# The skew angle of A + BC, with notes in the margin

For the collinear reaction A + BC → AB + C, bringing the kinetic energy to a form with one reduced mass puts the entrance and exit valleys at an angle $\beta$ given by

$$\tan\beta=\sqrt{\frac{m_B(m_A+m_B+m_C)}{m_Am_C}} .$$

The integrated curvature of the reaction path is $\pi-\beta$, and $\beta\approx\sqrt{2m/M}$ when a light mass $m$ passes between two heavy masses $M$. Each note takes up one phrase of this statement and supplies the step behind it as a problem with its solution. The last note applies the chain to CH₃ + CH₄.

**Premises.** Three point masses move nonrelativistically on a fixed line, in the order $x_A<x_B<x_C$. The bond lengths are $r_1=x_B-x_A$ and $r_2=x_C-x_B$, and the total mass is $m_{\rm tot}=m_A+m_B+m_C$. The motion takes place on one Born–Oppenheimer surface $V(r_1,r_2)$, which is independent of the masses. The *entrance valley* is the line $r_1\to\infty$ with $r_2$ at the equilibrium length of BC. The *exit valley* is the line $r_2\to\infty$ with $r_1$ at the equilibrium length of AB. A dot denotes a time derivative, and angles are in radians unless marked as degrees.

## 1. At "the kinetic energy": the cross term

**Problem.** Remove the motion of the centre of mass and express the remaining kinetic energy $T$ through $\dot r_1$ and $\dot r_2$. Identify the origin of the term that couples them.

**Solution.** Multiplying out both sides verifies the identity

$$m_{\rm tot}\sum_i m_i\dot x_i^2-\Big(\sum_i m_i\dot x_i\Big)^2=\sum_{i<j}m_im_j(\dot x_i-\dot x_j)^2 .$$

Divided by $2m_{\rm tot}$, the left side is the total kinetic energy minus that of the centre of mass, which is $T$. The three relative velocities on the right are $\dot r_1$, $\dot r_2$ and $\dot r_1+\dot r_2$, so

$$T=\frac{m_Am_B\,\dot r_1^2+m_Bm_C\,\dot r_2^2+m_Am_C\,(\dot r_1+\dot r_2)^2}{2m_{\rm tot}} .$$

Collecting terms gives $T=\tfrac12\sum_{ij}K_{ij}\dot r_i\dot r_j$ with the mass matrix

$$K=\frac{1}{m_{\rm tot}}\begin{pmatrix}m_A(m_B+m_C)&m_Am_C\\ m_Am_C&m_C(m_A+m_B)\end{pmatrix},\qquad \det K=\frac{m_Am_Bm_C}{m_{\rm tot}} . \tag{1}$$

The cross term comes from the pair A, C, whose separation changes when either bond length changes. Because $K_{12}\neq0$, a plot with $r_1$ and $r_2$ on perpendicular axes does not represent the motion as that of a single particle with the same mass in every direction.

## 2. At "one reduced mass": completing the square, then scaling

**Problem.** Find linear combinations $X,Y$ of the bond lengths for which $T=\tfrac12\mu(\dot X^2+\dot Y^2)$, where $\mu$ is any chosen mass. Show that the same coordinates simplify the quantum kinetic energy.

**Solution.** Completing the square in $\dot r_1$ gives

$$T=\tfrac12K_{11}\Big(\dot r_1+\frac{K_{12}}{K_{11}}\dot r_2\Big)^2+\tfrac12\frac{\det K}{K_{11}}\,\dot r_2^2=\tfrac12\mu_1\dot R^2+\tfrac12\mu_2\dot r_2^2 ,$$

where, from (1),

$$R=r_1+\gamma r_2,\qquad \gamma=\frac{m_C}{m_B+m_C},\qquad \mu_1=\frac{m_A(m_B+m_C)}{m_{\rm tot}},\qquad \mu_2=\frac{m_Bm_C}{m_B+m_C} .$$

The Jacobi coordinate $R$ is the distance from A to the centre of mass of BC. The cross term has gone, but two masses remain. They are absorbed by stretching each axis:

$$X=\sqrt{\frac{\mu_1}{\mu}}\,(r_1+\gamma r_2),\qquad Y=\sqrt{\frac{\mu_2}{\mu}}\,r_2 . \tag{2}$$

Now $T=\tfrac12\mu(\dot X^2+\dot Y^2)$. If $J$ is the constant matrix that takes $(r_1,r_2)$ to $(X,Y)$, this statement reads $K=\mu J^{\mathsf T}J$.

For the quantum operator take zero total momentum, so that the wave function depends on $r_1$ and $r_2$ alone. With $\partial_i=\partial/\partial r_i$, the derivatives with respect to $x_A$, $x_B$, $x_C$ become $-\partial_1$, $\partial_1-\partial_2$, $\partial_2$. Hence

$$\hat T=-\frac{\hbar^2}{2}\left[\Big(\frac1{m_A}+\frac1{m_B}\Big)\partial_1^2-\frac{2}{m_B}\partial_1\partial_2+\Big(\frac1{m_B}+\frac1{m_C}\Big)\partial_2^2\right].$$

Multiplication by (1) shows that the symmetric matrix of coefficients in the bracket is $K^{-1}$. By the chain rule it becomes $JK^{-1}J^{\mathsf T}$ in the new coordinates, and this is the unit matrix divided by $\mu$. Therefore $\hat T=-(\hbar^2/2\mu)(\partial_X^2+\partial_Y^2)$. Classical trajectories and wave functions share the same Euclidean plane.

## 3. At "an angle β": why it belongs to the masses

**Problem.** Find the angle between the two valleys in the $(X,Y)$ plane. Show that it depends neither on $\mu$ nor on the decision to build the coordinates on the reactants.

**Solution.** Moving out along the entrance valley increases $r_1$ at fixed $r_2$. By (2) this is the direction $\mathbf e_1=(1,0)$. Moving out along the exit valley increases $r_2$ at fixed $r_1$, which is the direction of $(\gamma\sqrt{\mu_1},\sqrt{\mu_2})$. Write the corresponding unit vector as $\mathbf e_2=(\cos\beta,\sin\beta)$. Both components are positive, so $0<\beta<\pi/2$, and

$$\tan^2\beta=\frac{\mu_2}{\gamma^2\mu_1}=\frac{m_Bm_C}{m_B+m_C}\cdot\frac{(m_B+m_C)^2}{m_C^2}\cdot\frac{m_{\rm tot}}{m_A(m_B+m_C)} .$$

Cancelling the common factors leaves

$$\tan\beta=\sqrt{\frac{m_B\,m_{\rm tot}}{m_Am_C}} . \tag{3}$$

Now take any linear coordinates in which $T$ has a single mass. Their matrix $J$ again obeys $K=\mu J^{\mathsf T}J$, and its two columns point along the two valleys. The scalar products of the columns are thus $K_{ij}/\mu$, and the cosine of the angle between them is

$$\cos\beta=\frac{K_{12}}{\sqrt{K_{11}K_{22}}}=\sqrt{\frac{m_Am_C}{(m_A+m_B)(m_B+m_C)}} . \tag{4}$$

Both $\mu$ and the particular $J$ have dropped out. The two formulas agree, since (4) gives $\tan^2\beta=\det K/K_{12}^2=m_Bm_{\rm tot}/(m_Am_C)$.

Exchanging A and C leaves (3) unchanged, so the reverse reaction has the same angle. Three equal masses give $\beta=\pi/3$. At fixed end masses, $\beta\to\pi/2$ as $m_B\to\infty$ and $\beta\to0$ as $m_B\to0$. Scaled lengths, unlike the angle, depend on the convention: they are proportional to $\mu^{-1/2}$.

## 4. At "integrated curvature": the sign and the winding

**Problem.** Let the reaction path be a twice continuously differentiable curve $\mathbf a(s)$ in the $(X,Y)$ plane, with arc length $s$ increasing from reactants to products. Suppose that its unit tangent $\mathbf t$ tends to $-\mathbf e_1$ as $s\to-\infty$ and to $\mathbf e_2$ as $s\to+\infty$, and that $d(r_2-r_1)/ds>0$ along it. Find the integral of its curvature.

**Solution.** Write $\mathbf t=(\cos\theta,\sin\theta)$ with $\theta(s)$ continuous. Choose the normal $\boldsymbol\nu=(\sin\theta,-\cos\theta)$, which in both valleys points into the wedge between them. Define the signed curvature as $\kappa=-d\theta/ds$, positive for a clockwise turn. Differentiation gives

$$\frac{d\mathbf t}{ds}=\kappa\boldsymbol\nu,\qquad \frac{d\boldsymbol\nu}{ds}=-\kappa\,\mathbf t . \tag{5}$$

The path comes *in* along the entrance valley, so it starts at $\theta=\pi$. It goes *out* along the exit valley, so it ends at $\theta=\beta+2\pi j$ for some integer $j$.

The last premise fixes $j$. Since $r_2-r_1$ is a linear function of $X$ and $Y$, the directions in which it grows form an open interval of $\theta$ of length $\pi$. It grows along $-\mathbf e_1$, along $\mathbf e_2$ and along their positive combinations, so this interval contains $[\beta,\pi]$. The continuous function $\theta(s)$ cannot leave the interval, and hence $j=0$. Then

$$\int_{-\infty}^{\infty}\kappa\,ds=\theta(-\infty)-\theta(+\infty)=\pi-\beta . \tag{6}$$

The potential does not appear: under the stated premises the masses alone decide the net turn. For the unsigned curvature the triangle inequality gives $\int|\kappa|\,ds\ge\pi-\beta$, with equality when $\kappa$ does not change sign. A smaller skew angle means a larger net turn, approaching a full reversal of direction as $\beta\to0$.

## 5. At "a light mass between two heavy masses": the factor 2 and the error

**Problem.** Put $m_A=m_C=M$, $m_B=m$ and $\epsilon=m/M$. Derive the small-$\epsilon$ form of $\beta$, its first correction, and bounds that hold for every $\epsilon>0$.

**Solution.** Equation (4) becomes $\cos\beta=1/(1+\epsilon)$. The half-angle formulas give

$$\sin^2\frac\beta2=\frac{\epsilon}{2(1+\epsilon)},\qquad \tau\equiv\tan\frac\beta2=\sqrt{\frac{\epsilon}{2+\epsilon}}=\sqrt{\frac{m}{2M+m}} . \tag{7}$$

Insert $\tau=\sqrt{\epsilon/2}\,[1-\epsilon/4+O(\epsilon^2)]$ into $\beta=2\arctan\tau=2\tau-\tfrac23\tau^3+O(\tau^5)$. The relative corrections $-\epsilon/4$ and $-\epsilon/6$ add up to

$$\beta=\sqrt{\frac{2m}{M}}\left[1-\frac{5}{12}\frac mM+O\!\Big(\frac{m^2}{M^2}\Big)\right]. \tag{8}$$

For bounds, use $\sin x<x<\tan x$ at $x=\beta/2$, together with $2\tau<\sqrt{2\epsilon}$:

$$\sqrt{\frac{2m}{M+m}}<\beta<\sqrt{\frac{2m}{M}} . \tag{9}$$

The leading term therefore overestimates the angle. The origin of its factor 2 shows when (3) is written for unequal ends,

$$\tan^2\beta=\frac{m}{m_A}+\frac{m}{m_C}+\frac{m^2}{m_Am_C} .$$

At first order in $m$, each heavy partner contributes one mass ratio.

## 6. At "the reaction path": where the turn is made

**Problem.** Keep $m_A=m_C=M$ and $m_B=m$. Assume a model path defined by

$$e^{-(r_1-r_0)/\ell}+e^{-(r_2-r_0)/\ell}=1 ,$$

where $r_0$ is the equilibrium bond length and $\ell>0$ is a length parameter. Find its curvature, confirm (6) by direct integration, and find the smallest radius of curvature.

**Solution.** Introduce $r_\pm=r_2\pm r_1$, so that $r_+$ is the distance between the heavy masses. In (1), $K_{11}=K_{22}$, $K_{11}+K_{12}=M$ and $K_{11}-K_{12}=M\tau^2$. Therefore $T=\tfrac14M(\dot r_+^2+\tau^2\dot r_-^2)$, and coordinates with the single mass $\mu$ are

$$u=\lambda\tau\,r_-,\qquad v=\lambda\,r_+,\qquad \lambda=\sqrt{\frac{M}{2\mu}} . \tag{10}$$

The entrance and exit valleys run out along $(u,v)\propto(-\tau,1)$ and $(\tau,1)$. Each makes the angle $\beta/2$ with the $v$ axis, which bisects the wedge.

The path is parametrised by $r_1=r_0+\ell\ln(1+e^{-2w})$ and $r_2=r_0+\ell\ln(1+e^{2w})$, with $w$ running over all real numbers. Then $r_-=2\ell w$ increases along it, as note 4 requires, and

$$u=2\lambda\ell\tau\,w,\qquad v=2\lambda\,[\,r_0+\ell\ln(2\cosh w)\,] .$$

Let $\varphi$ be the angle of the tangent, measured from the $u$ axis towards the $v$ axis. Differentiating,

$$\tan\varphi=\frac{\tanh w}{\tau},\qquad \frac{ds}{dw}=2\lambda\ell\sqrt{\tau^2+\tanh^2w} .$$

In the $(X,Y)$ plane the $v$ axis lies at the angle $\beta/2$ and the $u$ axis at $(\pi+\beta)/2$. Thus $\theta=(\pi+\beta)/2-\varphi$ and $\kappa=d\varphi/ds$, which gives

$$\kappa=\frac{\tau\,\operatorname{sech}^2w}{2\lambda\ell\,(\tau^2+\tanh^2w)^{3/2}} . \tag{11}$$

The curvature is positive, and its integral is

$$\int\kappa\,ds=\int_{-\infty}^{\infty}\frac{\tau\,\operatorname{sech}^2w}{\tau^2+\tanh^2w}\,dw=2\arctan\frac1\tau=\pi-\beta ,$$

whatever the value of $\ell$. As $|w|$ grows, the numerator of (11) falls and the denominator rises. The radius of curvature is therefore smallest at the symmetric point $w=0$, where it is

$$\rho_0=2\lambda\ell\tau^2=2\lambda\ell\,\frac{m}{2M+m} . \tag{12}$$

At fixed $M$, $\mu$ and $\ell$, the net turn tends to $\pi$ as $m\to0$, while $\rho_0$ tends to zero in proportion to $m$.

## 7. At "curvature" again: what cutting the corner saves

**Problem.** In a region with $V>E$, a path at energy $E$ has the barrier action $W=\int\sqrt{2\mu(V-E)}\,ds$, where $ds$ is its own length element. This action enters the semiclassical tunnelling probability as $e^{-2W/\hbar}$.

(a) Find the length saved by a path displaced from the reaction path by a constant $n>0$ along $\boldsymbol\nu$.

(b) For the model path, compare the arc from $-w_1$ to $w_1$ with the straight chord between the same points. State when the chord has the smaller action, supposing $V>E$ in the interior of both.

**Solution.** (a) Write a point of the plane as $\mathbf a(s)+n\boldsymbol\nu(s)$. By (5) its differential is $(1-\kappa n)\,\mathbf t\,ds+\boldsymbol\nu\,dn$, so that

$$T=\tfrac12\mu\left[(1-\kappa n)^2\dot s^2+\dot n^2\right].$$

The coordinates $(s,n)$ become singular at $n=1/\kappa$, the centre of curvature. Provided $\kappa n<1$ along the whole path, the displaced path has the length element $(1-\kappa n)\,ds$. By (6) the total saving is

$$\Delta L=n\int_{-\infty}^{\infty}\kappa\,ds=n(\pi-\beta) . \tag{13}$$

On the model path the proviso is $n<\rho_0$.

(b) The end points have the same $v$, so along the chord B moves while the heavy masses keep their separation. The chord and arc lengths are

$$L_c=4\lambda\ell\tau\,w_1,\qquad L_a=4\lambda\ell\int_0^{w_1}\sqrt{\tau^2+\tanh^2w}\;dw . \tag{14}$$

Substitute $y=\tanh w$ and put $k=\sqrt{1+\tau^2}$. The integrand becomes

$$\frac{\sqrt{\tau^2+y^2}}{1-y^2}=\frac{k^2}{(1-y^2)\sqrt{\tau^2+y^2}}-\frac{1}{\sqrt{\tau^2+y^2}} ,$$

and with $y_1=\tanh w_1$,

$$L_a=4\lambda\ell\left[k\operatorname{artanh}\frac{k\,y_1}{\sqrt{\tau^2+y_1^2}}-\operatorname{arsinh}\frac{y_1}{\tau}\right]. \tag{15}$$

The integrand in (14) lies between $\tau$ and $k$, and tends to $k$ at large $w$. Since $\tau/k=\sin(\beta/2)$,

$$1<\frac{L_a}{L_c}<\frac{1}{\sin(\beta/2)} ,$$

and the upper bound is approached as $w_1\to\infty$.

Each action equals $\sqrt{2\mu}$ times the length of the path times the mean of $\sqrt{V-E}$ over that length. The chord therefore has the smaller action when its mean of $\sqrt{V-E}$ is less than $L_a/L_c$ times the mean on the arc. This criterion is independent of $\mu$, and the skew angle sets the upper bound on its threshold.

## 8. At "heavy masses" again: CH₃ + CH₄

**Problem.** Treat CH₃ + H–CH₃ → CH₃–H + CH₃ as collinear. Each methyl group is a pseudo-atom: a rigid, nonrotating body whose centre of mass moves on the line and serves as its position. Take $M$ = 15.035 amu, and $m$ = 1.008 amu for a transferred H or 2.014 amu for a transferred D. Scale to $\mu$ = 1 amu.

(a) Find the skew angle and the integrated curvature, and compare the angle with (8) and (9).

(b) Use the model path with an assumed $\ell$ = 0.3 Å. At its symmetric point, assume a harmonic transverse well $\tfrac12\mu\omega^2n^2$ with an assumed quantum $\hbar\omega$ = 60 meV. Compare $\rho_0$ with the ground-state turning point of this well, and compare arc and chord for $w_1$ = 1.

**Solution.** (a) A rigid body that translates without rotating has the kinetic energy of a point mass, so notes 1 to 5 apply. For H, $\epsilon$ = 0.0670, and (3) gives $\tan\beta=\sqrt{\epsilon(2+\epsilon)}$ = 0.372. Equations (3), (6), (8) and (9) yield:

| Quantity | H transferred | D transferred |
|---|---|---|
| Skew angle $\beta$ | 20.42° | 28.13° |
| Lower bound $\sqrt{2m/(M+m)}$ | 20.31° | 27.85° |
| Leading term $\sqrt{2m/M}$ | 20.98° | 29.66° |
| Two terms of (8) | 20.39° | 28.00° |
| Integrated curvature $\pi-\beta$ | 159.58° | 151.87° |

The leading term exceeds the angle by 2.8 % for H and by 5.4 % for D. Deuteration opens the wedge and reduces the net turn, although $V(r_1,r_2)$ is unchanged.

Compared with the exact angle (3) for equal end masses, the leading term $\sqrt{2m/M}$ lies too high and the lower bound of (9) too low at every $\epsilon=m/M$ in the plot, and both gaps close as $\epsilon\to0$. At the marked ratios for H and D, 0.0670 and 0.134, two terms of (8) are barely distinguishable from the exact curve. They fall away from it as the masses become comparable, giving 47.3° at $m=M$, where the exact angle is 60° and the leading term gives 81.0°.

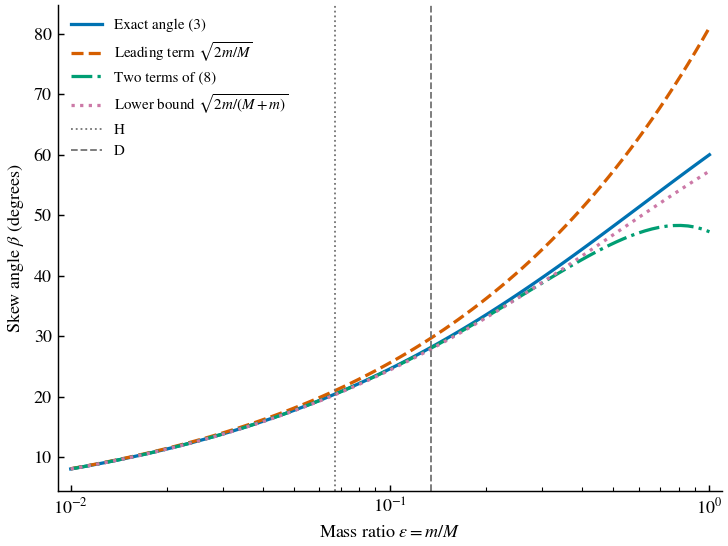

(b) Here $\lambda$ = 2.74. At $w=0$ the normal points along $v$. By (10), motion in this direction changes $r_+$ with the effective mass $M/2$, which does not contain $m$, so the same $\omega$ serves for both isotopes. Setting $\tfrac12\mu\omega^2n_0^2=\tfrac12\hbar\omega$ gives the turning point $n_0=\sqrt{\hbar/(\mu\omega)}$ = 0.264 Å. Equations (12), (14) and (15) give the following values for the model, with lengths in the scaled plane:

| Quantity | H transferred | D transferred |
|---|---|---|
| Smallest radius $\rho_0$ | 0.0534 Å | 0.103 Å |
| $n_0/\rho_0$ | 4.95 | 2.56 |
| Arc $L_a$ | 1.59 Å | 1.71 Å |
| Chord $L_c$ | 0.593 Å | 0.824 Å |
| $L_a/L_c$ | 2.68 | 2.07 |
| Bound $1/\sin(\beta/2)$ | 5.64 | 4.11 |

For both isotopes $n_0>\rho_0$, a comparison that is independent of $\mu$ because both lengths scale as $\mu^{-1/2}$. The singularity of the coordinates $(s,n)$ thus lies inside the classically allowed range of the model's transverse ground state, and a parallel path through the turning point violates the proviso of (13).

For H, a parallel path that respects the proviso saves less than $\rho_0(\pi-\beta)$ = 0.149 Å over its whole length. The chord saves more, namely $L_a-L_c$ = 0.998 Å. Under the premise of note 7(b), it has the smaller action as long as its mean of $\sqrt{V-E}$ is less than 2.68 times the mean on the arc.

These lengths and ratios rest on the assumed path and well. The angles of part (a) follow from the pseudo-atom masses: for H transfer between two methyl groups the valleys meet at 20.4°, and every path that meets the premises of note 4 makes a net turn of 2.79 rad, or 159.6°.